# A wrongly de-embedded transistor and the LC tank

A capacitor $C$ in parallel with an inductor $L$ has the admittance $(1-\omega^2LC)/(j\omega L)$, which vanishes at resonance. The same bracket appears when a transistor's pads (capacitances) and leads (mainly inductances) are removed from a measurement in the wrong order. The curves come from a circuit model with the pads outside the leads. The short-open scheme assumes the opposite layout; the swapped scheme uses correct pad and lead values but removes the leads first.

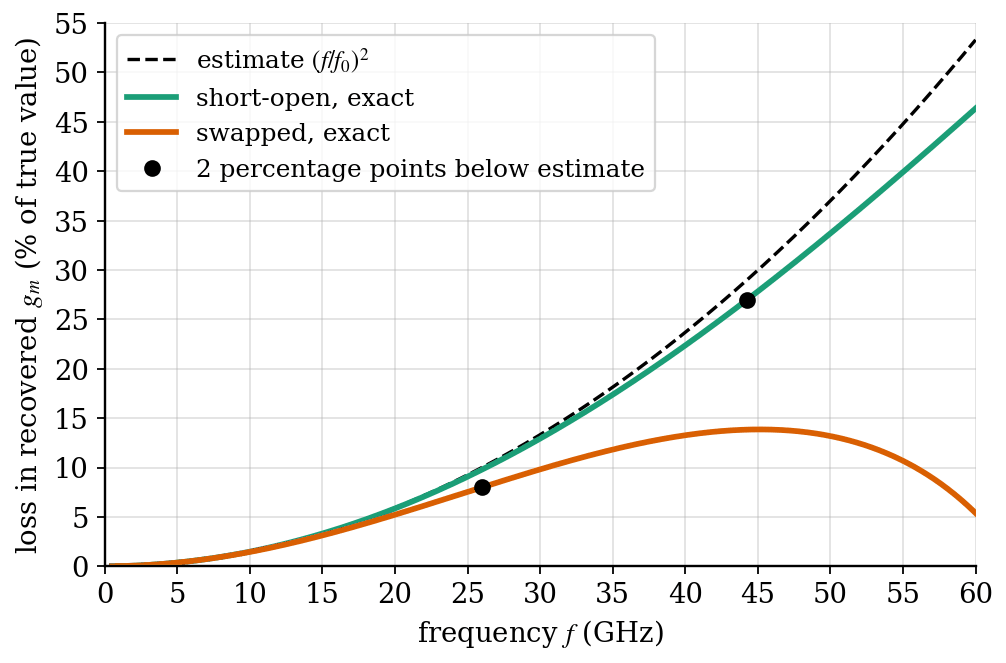

**What carries over.** The transconductance $g_m$ links gate to drain, so short-open multiplies it by one tank factor from each side. With $x_i=\omega^2L_iC_i$ for each side, and lead resistance and coupling between the sides neglected,

$$\text{loss}=1-(1-x_1)(1-x_2)=x-x_1x_2,\qquad x=x_1+x_2.$$

The dashed line is $x$, and its height above the teal curve is $x_1x_2$. For equal tanks this gap is $x^2/4$. Test that at the right edge of the figure: the dashed line there predicts a gap of about 7 percentage points.

**What the curves let you estimate.** The tanks are real objects. In the short dummy, a test structure whose leads end in a short circuit, each pad lies parallel to its lead. Equal tanks resonate when $x_1=x_2=1$. Find the frequency at which the dashed line reaches 50 %. There each $x_i$ is 1/4, and since $x_i\propto f^2$, the dummy resonates at twice that frequency, well beyond the plotted range. Coupling between the sides splits the resonance in two, roughly 4 % below and above your estimate.

**What changes.** The swapped scheme divides by a determinant instead. Pads and leads alone would give $1/(1+x/2)^2$, which lies about $\tfrac34x^2$ above $1-x$. At the orange curve's dot, $x\approx0.10$, so this accounts for less than 1 of the 2 points marked. The rest comes from the transistor's own admittance acting through the leads. The orange maximum is therefore not a tank resonance; the tanks resonate far to its right, at the frequency you found from the dashed line.